Stability limit of overlay feedback with metrology delay

Conventions

One lot is exposed per step, and lots are numbered n = 0, 1, 2, … A single overlay term is controlled, the shift along x.

e(n)  overlay error of lot n
w     constant disturbance, the error without any correction
u(n)  correction commanded for lot n
c(n)  correction realised on the wafer, c(n) = g u(n)
g     actuator gain ratio, realised over commanded shift, g > 0
L     controller gain, a real number
d     extra lots of delay, d = 0, 1, 2, …

The error is e(n) = w + c(n). The controller integrates: u(n+1) = u(n) − L e(n−d). With d = 0, the error of lot n sets the command for lot n+1. With d extra lots, it sets the command for lot n+1+d. Control starts at n = d, and the errors e(0), …, e(d) form the starting history. The loop is said to converge if e(n) → 0 for every starting history. Measurement noise is left out, and w, g and L are constant.

The aim is to prove that the loop converges if and only if

0 < L g < 2 sin(π/(2(2d+1))).

Problem 1. Remove the disturbance

Show that the error obeys a recursion without w, and find the command at which a converged loop settles.

Solution. Multiply the controller equation by g:

c(n+1) = c(n) − L g e(n−d).

Add w to both sides and write K = L g:

e(n+1) = e(n) − K e(n−d).   (A)

The constant w has dropped out, so it affects the starting history but not the stability. The loop gain K is the one parameter left besides d. If e(n) → 0, then c(n) → −w and u(n) → −w/g. An error in the actuator gain therefore changes the final command but leaves no final overlay error.

Problem 2. Turn convergence into a condition on roots

Show that the loop converges if and only if every root of

p(z) = z^(d+1) − z^d + K

lies inside the unit circle, |z| < 1.

Solution. Insert e(n) = zⁿ with z ≠ 0 into (A) and divide by z^(n−d). This gives z^(d+1) = z^d − K, which is p(z) = 0.

Suppose first that all roots satisfy |z| < 1. Then K ≠ 0, because K = 0 gives the root z = 1. Hence z = 0 is no root, and the theory of linear recursions writes every solution of (A) as a sum of terms n^k zⁿ, where k is smaller than the multiplicity of the root z. Each such term tends to zero, so e(n) → 0.

Suppose now that some root has |z| ≥ 1. The real and imaginary parts of zⁿ are both real solutions of (A). If both tended to zero, |z|ⁿ would tend to zero as well, which contradicts |z| ≥ 1. At least one starting history therefore fails to converge.

Problem 3. Find the gains that put a root on the circle

For K > 0, find every gain at which p has a root with |z| = 1. Which is the smallest?

Solution. The coefficients of p are real, so roots come in conjugate pairs and it suffices to take z = exp(iθ) with 0 ≤ θ ≤ π. The angle θ = 0 gives K = 0 and is excluded. Write the root condition as z^d (z − 1) = −K and use

exp(iθ) − 1 = 2i sin(θ/2) exp(iθ/2).

With i = exp(iπ/2) and −1 = exp(−iπ), the condition becomes

K = 2 sin(θ/2) exp(i[(d + ½)θ − π/2]).

For 0 < θ ≤ π the factor 2 sin(θ/2) is positive. K is therefore real and positive exactly when the bracket is a whole multiple of 2π:

(d + ½)θ = π/2 + 2πm,   m = 0, 1, 2, …

This gives the angles and gains

θₘ = (4m+1)π/(2d+1),   Kₘ = 2 sin(θₘ/2),   with 4m+1 ≤ 2d+1.

Since sin(θ/2) increases from θ = 0 to θ = π, the smallest gain belongs to m = 0:

K₀ = 2 sin(π/(2(2d+1))),   θ₀ = π/(2d+1).

Problem 4. Check the oscillation at K₀

Verify directly in (A) that e(n) = A cos(θ₀n) persists at K = K₀, and give its period.

Solution. The change from one lot to the next is

e(n+1) − e(n) = −2 sin(θ₀/2) A sin(θ₀(n + ½)).

For the delayed error, (d + ½)θ₀ = π/2 gives dθ₀ = π/2 − θ₀/2. Hence

e(n−d) = A cos(θ₀(n + ½) − π/2) = A sin(θ₀(n + ½)).

The change equals −K₀ e(n−d) because K₀ = 2 sin(θ₀/2), so (A) holds. The amplitude A stays constant, and the period is 2π/θ₀ = 2(2d+1) lots. With d = 0 the error changes sign at each lot. Each extra lot of delay lengthens the period by four lots.

Problem 5. Prove convergence below K₀

Show that all roots lie inside the circle for 0 < K < K₀.

Solution. At K = 0 the polynomial is z^d (z − 1). It has a simple root at z = 1 and, for d > 0, a d-fold root at z = 0. Roots depend continuously on K, so those that start at zero stay inside the circle for small K.

The root that starts at 1 needs its direction of motion. Differentiate p(z) = 0 with respect to K:

[(d+1)z^d − d z^(d−1)] dz/dK + 1 = 0.

At z = 1 the bracket equals 1, so dz/dK = −1. This simple root stays real for small K, since p is real, and it moves from 1 to smaller values. All d+1 roots are thus inside the circle for sufficiently small K > 0.

A root could leave the inside only by passing through the circle. By Problem 3 this cannot happen for 0 < K < K₀. All roots remain inside throughout this interval, and by Problem 2 the loop converges.

Problem 6. Exclude every other gain

Show that the loop does not converge for K ≤ 0 or for K ≥ K₀.

Solution. Take K ≤ 0 first. If K = 0, z = 1 is a root. If K < 0, then p(1) = K < 0, while p(z) → +∞ for large real z, so there is a real root above 1. In both cases Problem 2 excludes convergence.

At K = K₀ there is a root on the circle, which again excludes convergence.

For K > K₀ it must be shown that roots that have left do not return. Take the logarithmic derivative of z^d (z − 1) = −K:

(d/z + 1/(z−1)) dz = dK/K,

and therefore

d(ln z)/d(ln K) = 1/(d + z/(z−1)).

On the circle, z = exp(iθ) gives

z/(z−1) = ½ − (i/2) cot(θ/2).

The real part of d(ln z) is d(ln|z|), so

d(ln|z|)/d(ln K) = (d + ½)/[(d + ½)² + ¼ cot²(θ/2)] > 0.   (B)

Every root that meets the circle moves outward as K grows. The number of roots outside can change only at the gains Kₘ, and by (B) it rises there. It is at least one just above K₀ and therefore at least one for every K > K₀.

Together with Problem 5 this proves the result: the overlay error converges to zero for every starting history if and only if

0 < L g < 2 sin(π/(2(2d+1))).

The first few limits on L g are:

d = 0:  2
d = 1:  1
d = 2:  0.618
d = 3:  0.445
d = 4:  0.347

The limit falls with each extra lot because the argument of the sine lies between 0 and π/2 and decreases with d.

Problem 7. Apply the limit to a KrF implant layer

A model KrF implant layer is controlled with a three-lot delay, counted as three extra lots, so d = 3. The error of lot n first affects lot n+4. The disturbance is w = 18 nm, and the actuator gain ratio is assumed to be g = 1.1. No correction acts on lots 0 to 3, so e(0) = e(1) = e(2) = e(3) = w.

(a) Find the largest permitted controller gain.
(b) Decide whether L = 0.3 and L = 0.5 converge.
(c) Find how fast the error decays or grows.
(d) Find the limit on L if g is known only to lie in an assumed range from 0.9 to 1.2.

Solution to (a). The loop gain must stay below K₀ = 2 sin(π/14) = 0.445. The controller gain must therefore satisfy

0 < L < K₀/g = 0.405.

At the upper end the error oscillates with a period of 14 lots.

Solution to (b). For L = 0.3 the loop gain is K = 0.330, which is below K₀, and the error converges to zero. The command settles at −w/g = −16.4 nm. For L = 0.5 the loop gain is K = 0.550, which is above K₀, and the loop is unstable. Without extra delay the limit would be 2, and the same L = 0.5 would converge. 

Solution to (c). The roots obey z³ − z⁴ = K. Insert z = r exp(iθ). The imaginary part gives r, and the real part then gives K:

r = sin 3θ / sin 4θ,   K = r³ sin θ / sin 4θ.

Solve the second equation for θ between 0 and π/4, with r taken from the first:

L = 0.3:  θ = 0.407 rad,  r = 0.9408
L = 0.5:  θ = 0.475 rad,  r = 1.045

Two more roots remain. On the real axis, z⁴ − z³ + K has its minimum at z = 3/4, with the value K − 3³/4⁴. This is positive for both gains, so no root is real and the other two also form a conjugate pair. The product of all four roots is K, so the second pair has modulus √K/r. This is 0.611 for L = 0.3 and 0.710 for L = 0.5, smaller than r in both cases. The first pair therefore sets the long-term behaviour, provided that the starting history contains it.

To check this, take a root z of the first pair and define

Q(n) = e(n) + (z−1)e(n−1) + z(z−1)e(n−2) + z²(z−1)e(n−3).

Equation (A) and −K = z³(z−1) give Q(n+1) = z Q(n). The starting history gives

Q(3) = w[1 + (z−1)(1 + z + z²)] = w z³.

Hence Q(n) = w zⁿ and |Q(n)| = w rⁿ, so the pair is present.

For L = 0.3 the amplitude of this pair falls tenfold in 37.7 lots. For L = 0.5, |Q(n)| doubles every 15.9 lots. Q(n) combines four successive errors with fixed coefficients, so it could not grow without bound if the errors were bounded. The overlay error is therefore unbounded in this linear model.

The recursion itself gives these errors in nm:

Lot 3:   18 for L = 0.3;  18 for L = 0.5
Lot 7:   −5.76 for L = 0.3;  −21.6 for L = 0.5
Lot 11:  −9.92 for L = 0.3;  −6.75 for L = 0.5
Lot 19:  5.70 for L = 0.3;  −17.4 for L = 0.5
Lot 35:  1.78 for L = 0.3;  −83.8 for L = 0.5

The entry for lot 7 can be checked by hand. Lots 4 to 7 are each corrected with the error of one of the lots 0 to 3, and each of those errors equals w. Four equal steps of −K w give e(7) = w − 4wK. The controller has overshot because none of these four steps used the error of a corrected lot.

Solution to (d). For a fixed positive L, the product L g is largest at the upper end of the range of g. Convergence for every constant g in the range requires

0 < L < K₀/1.2 = 0.371.

The choice L = 0.3 meets this condition, so in this model the three-lot loop converges over the whole assumed range of actuator gain.

The plot below shows the modulus r of the first root pair against the controller gain L for d = 3, at g = 1.1 and at the two ends of the assumed range, 0.9 and 1.2. Each curve rises with L and crosses the stability limit r = 1 at L = K₀/g. The crossing comes first for g = 1.2, at L = 0.371, and last for g = 0.9, at L = 0.494.

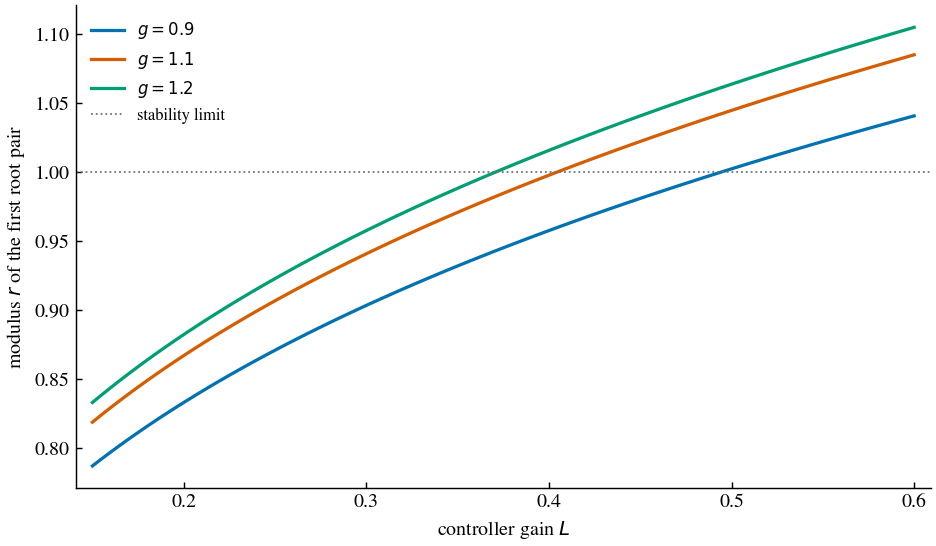

